Dear colleague,

A Langevin piston keeps a simulation cell at a target pressure by letting its volume V move like a damped, randomly driven coordinate. Three results are derived below: the noise strength that preserves the constant-pressure distribution, the damping at which the volume stops ringing, and the time that sets the statistical error of the mean volume. They are then applied to a model gate-oxide cell.

1. PREMISES AND CONVENTIONS

The cell is a periodic cube of volume V holding N particles with masses m_i, positions r_i and momenta p_i measured relative to the uniform expansion of the cell. I use scaled variables

s_i = r_i / V^(1/3),   π_i = V^(1/3) p_i.

The particle energy is

H(s, π, V) = Σ_i π_i² / (2 m_i V^(2/3)) + U(s, V),

where U contains the interactions with periodic images. The internal pressure is defined by

P_int = −∂H/∂V at fixed s and π.

Differentiating the kinetic term gives (2/3)(K/V), with K the kinetic energy, so P_int = (2/3)(K/V) − ∂U/∂V.

Let u = dV/dt, let k be Boltzmann's constant, T the temperature, P > 0 the target pressure and M the piston parameter. Since M u² is an energy, M has the dimension mass/length⁴. The equations of motion are

ds_i/dt = π_i / (m_i V^(2/3))
dπ_i/dt = −∂U/∂s_i − ν π_i + η_i
dV/dt = u
du/dt = (P_int − P)/M − γ u + R.          (1)

Here ν > 0 is the friction of a particle thermostat and γ ≥ 0 that of the piston. The noises are Gaussian, white, of zero mean and mutually independent. Each Cartesian component of η_i has correlation 2 ν m_i k T V^(2/3) δ(t). The piston noise has

⟨R(0) R(t)⟩ = 2Dδ(t),

with D still to be found. The delta function is symmetric, so its integral from 0 to ∞ is 1/2.

I assume that U is smooth where the weight below is nonzero, and that this weight can be normalised and vanishes at V → 0 and V → ∞.

2. THE NOISE STRENGTH

Let f(s, π, V, u, t) be the probability density in the scaled variables. A white noise of correlation 2Dδ(t) contributes D ∂²f/∂u² to the evolution of f, and a drift a contributes −∂(a f)/∂u. The amplitude of η_i depends on V but not on π_i, so its diffusion term has no ordering ambiguity. Equations (1) therefore give the Fokker–Planck equation

∂f/∂t = −Σ_i ∂/∂s_i · (f ∂H/∂π_i) + Σ_i ∂/∂π_i · (f ∂H/∂s_i)
        − ∂(u f)/∂V − ∂[f (P_int − P)/M]/∂u
        + ν Σ_i ∂/∂π_i · (π_i f + m_i k T V^(2/3) ∂f/∂π_i)
        + ∂(γ u f + D ∂f/∂u)/∂u.          (2)

The candidate stationary density is

f₀ ∝ exp(−E/kT),   E = H + P V + M u²/2.          (3)

Insert f₀ into (2), one group of terms at a time.

First, the frictionless flow. Its divergence is zero: the derivatives of ∂H/∂π_i with respect to s_i and of −∂H/∂s_i with respect to π_i cancel, u does not depend on V as an independent variable, and P_int does not depend on u. What remains is f₀/kT times the rate of change of E along the flow. The particle terms in that rate cancel in pairs, leaving

u (∂H/∂V + P) + M u (P_int − P)/M = u (−P_int + P + P_int − P) = 0.

Second, the particle thermostat. From (3),

∂f₀/∂π_i = −π_i f₀ / (m_i k T V^(2/3)),

so the bracket multiplying ν is zero.

Third, the piston friction and noise. Since ∂f₀/∂u = −(M u/kT) f₀, they give

∂f₀/∂t = (γ − D M/kT) (1 − M u²/kT) f₀.

This vanishes at every u if and only if D = γ k T/M. Hence

⟨R(0) R(t)⟩ = (2 γ k T/M) δ(t).          (4)

This is the fluctuation-dissipation relation of the piston. R is an acceleration of the volume; the corresponding pressure noise M R has correlation 2 γ M k T δ(t).

To identify f₀ in ordinary variables, note that at fixed V each component of s_i carries a factor V^(−1/3) and each component of π_i a factor V^(1/3). The factors cancel, so ds dπ = dr dp. The stationary weight is therefore

exp[−(K + U + P V)/kT] dr dp dV

times a Gaussian in u. The first factor is the NPT weight with volume measure dV. Neither M nor γ appears in it.

3. THE HARMONIC LIMIT

Integrate (3) over s and π. With

Z(V) = ∫ ds dπ exp(−H/kT),   F(V) = −kT ln Z(V),

the joint density of V and u is proportional to

exp{−[F(V) + P V + M u²/2]/kT}.          (5)

The integration domain in s and π does not depend on V, so differentiation under the integral gives

dF/dV = ⟨∂H/∂V⟩_V = −⟨P_int⟩_V,

where the average is taken at fixed V. Let V₀ be the volume at which ⟨P_int⟩_V = P, and define the isothermal bulk modulus there by

B = −V₀ d⟨P_int⟩_V/dV > 0.

Write x = V − V₀. To second order in x, F + P V = constant + B x²/(2V₀). The harmonic limit keeps this order and treats x as unbounded. Equation (5) then becomes a Gaussian,

exp[−B x²/(2 V₀ k T) − M u²/(2 k T)],          (6)

with

⟨x²⟩ = k T V₀/B,   ⟨u²⟩ = k T/M,   ⟨x u⟩ = 0.          (7)

For the dynamics I add a premise: the thermostatted particles relax fast compared with every time scale of the piston. The pressure then follows the volume with a small lag, which to first order in u is

P_int − P = −B x/V₀ − ζ u/V₀ + δP(t).          (8)

The coefficient ζ is the volume viscosity of the thermostatted particles, because u/V₀ is the relative expansion rate. The remainder δP is modelled as Gaussian white noise, independent of R, with correlation 2Sδ(t). Substituting (8) into the last line of (1) gives

dx/dt = u
du/dt = −ω² x − Γ u + R + δP/M,          (9)

ω² = B/(M V₀),   Γ = γ + ζ/(M V₀).          (10)

The piston thus has two sources of damping: the friction γ chosen by the user and the viscous resistance of the material.

The strength S is fixed by what has already been shown. The reduced equations (9) describe the same stationary process, so they must preserve its density (6). Their total noise has D_tot = γ k T/M + S/M². Repeating the third step of section 2, with γ replaced by Γ and D by D_tot, leaves

[ζ/(M V₀) − S/(M k T)] (1 − M u²/kT)

times the density. It vanishes at every u when

S = ζ k T/V₀.          (11)

Since a noise strength cannot be negative, ζ ≥ 0. The half-line integral of the pressure correlation is S, so (11) is also the Green–Kubo relation

ζ = (V₀/kT) ∫₀^∞ ⟨δP(0) δP(t)⟩ dt.

4. WHEN THE RINGING STOPS

Define the normalised volume correlation function

C(t) = ⟨x(0) x(t)⟩/⟨x²⟩.

Multiply (9) by x(0) and average over the stationary process. For t > 0 the noise at time t is independent of x(0), so its contribution is zero. Therefore

C″ + Γ C′ + ω² C = 0,   C(0) = 1,   C′(0) = 0.          (12)

The second initial condition follows from ⟨x u⟩ = 0 in (7). An exponential exp(−λt) solves the equation when λ² − Γλ + ω² = 0, so

λ± = [Γ ± √(Γ² − 4ω²)]/2.

There are three cases.

For Γ < 2ω, set Ω = √(ω² − Γ²/4). The initial conditions give

C(t) = exp(−Γt/2) [cos Ωt + (1/2)(Γ/Ω) sin Ωt].          (13)

The bracket is a cosine of shifted phase, so C changes sign again and again. This is ringing. Differentiation gives

C′(t) = −(ω²/Ω) exp(−Γt/2) sin Ωt.

The first minimum is therefore at t = π/Ω, where

C_min = −exp[−(π/2)(Γ/Ω)].          (14)

For Γ = 2ω, the solution is

C(t) = (1 + ωt) exp(−ωt),

which is positive at all t ≥ 0.

For Γ > 2ω, the solution is

C(t) = [λ₊ exp(−λ₋t) − λ₋ exp(−λ₊t)]/(λ₊ − λ₋).

Here λ₊ > λ₋ > 0 and exp(−λ₋t) ≥ exp(−λ₊t), so C is again positive.

Ringing thus stops at Γ = 2ω. This is a condition on the total damping. The piston friction that meets it is

γ_c = 2ω − ζ/(M V₀).          (15)

With ω² = B/(M V₀), the right-hand side is positive when

M > ζ²/(4 B V₀).          (16)

If M is below this bound, and the premises of section 3 still hold, the viscous part of Γ alone exceeds 2ω. The volume then does not ring for any γ ≥ 0.

5. THE VOLUME CORRELATION TIME

Define the integrated correlation time by

τ = ∫₀^∞ C(t) dt,

a one-sided integral. Both roots λ± have a positive real part, so C and C′ vanish at infinity. Integrating (12) from 0 to ∞ gives, term by term,

[0 − C′(0)] + Γ [0 − C(0)] + ω² τ = 0.

With C′(0) = 0 and C(0) = 1,

τ = Γ/ω² = (γ M V₀ + ζ)/B.          (17)

The same formula holds in all three cases of section 4. At the end of ringing, Γ = 2ω, it gives τ = 2/ω. At fixed M, adding friction beyond that point lengthens τ in proportion to Γ. Reducing friction below it shortens τ, again in proportion to Γ.

The time τ enters the error bar as follows. Let V̄ be the average of V over a stationary run of length θ. Its variance is a double time integral of ⟨x²⟩ C(|t − t′|) divided by θ². Collecting pairs with the same separation t gives

var(V̄) = (2⟨x²⟩/θ) ∫₀^θ (1 − t/θ) C(t) dt.          (18)

The first moment of C is also needed. Multiply (12) by t and integrate. By parts, ∫ t C″ dt = 1 and ∫ t C′ dt = −τ, so

μ = ∫₀^∞ t C dt = (Γτ − 1)/ω² = (Γ²/ω² − 1)/ω².          (19)

Extending the upper limit of (18) to infinity changes the result by terms that decay exponentially with θ. Dropping them leaves

var(V̄) = (2⟨x²⟩/θ) (τ − μ/θ).          (20)

As θ → ∞ the leading term is 2⟨x²⟩τ/θ. A long run therefore has the error of θ/(2τ) independent volume readings.

6. A MODEL GATE-OXIDE CELL

Take an isotropic model of an amorphous gate oxide at 300 K. Its assumed parameters are a mean volume V₀ = 27 nm³, an isothermal bulk modulus B = 150 GPa and a volume viscosity ζ = 0.005 Pa s. The model is assumed to obey the linear pressure law (8) with white noise. All results below belong to this model.

Choose an undamped piston period of 2 ps. Then ω = 2π/period = 3.14 ps⁻¹, and (10) gives

M = B/(V₀ω²) = 5.63 × 10¹¹ kg m⁻⁴.

The material contributes ζ/(M V₀) = 0.329 ps⁻¹ to the damping. Ringing stops at a total damping of 2ω = 6.28 ps⁻¹, so by (15) the friction to enter in the simulation is

γ_c = 5.95 ps⁻¹.

The corresponding correlation time is τ = 2/ω = 0.637 ps.

From (7), the standard deviation of the volume is 0.0273 nm³, or 0.101 percent of V₀. For a run of 1 ns, (20) gives a standard error of the mean volume of 9.74 × 10⁻⁴ nm³.

Now keep M and lower the piston friction to γ = 2 ps⁻¹. The total damping becomes Γ = 2.33 ps⁻¹, which is below 2ω, so the volume rings. Equation (14) puts the first minimum of C at −0.285. The correlation time falls to τ = 0.236 ps and the standard error of the same run to 5.93 × 10⁻⁴ nm³. The standard deviation of the volume is unchanged, because M and γ do not enter ⟨x²⟩.

Only the curve for the lowest friction, γ = 2 ps⁻¹, drops below zero; those for γ_c and for a higher friction of 12 ps⁻¹ stay positive. All three show the volume correlation function C(t) of the model cell, with M, V₀, B and ζ held at the values above. The highest friction leaves the longest tail, in line with the growth of τ with Γ in (17).

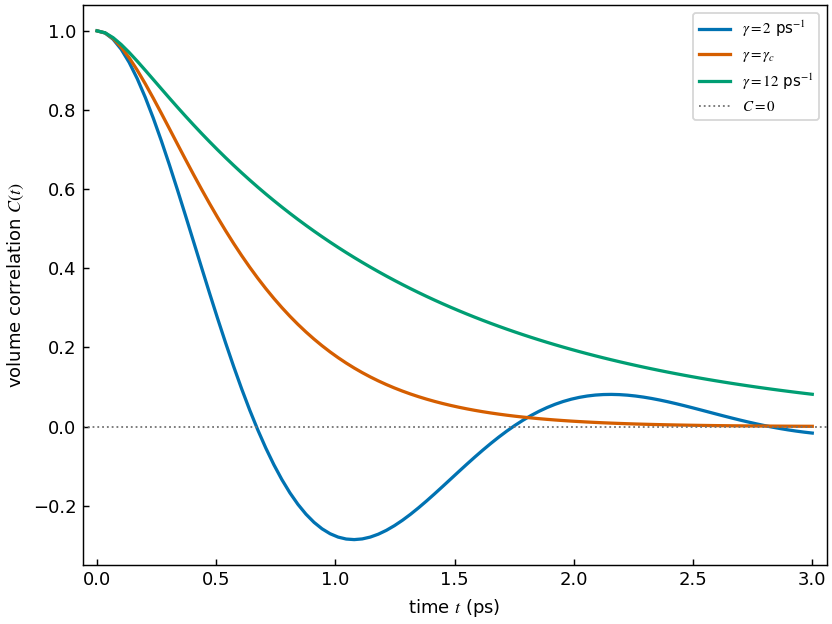

In this model, γ_c gives a volume trace without ringing, while the lower friction gives a smaller error of the mean at the price of oscillations. With the noise set by (4), both choices sample the same NPT weight.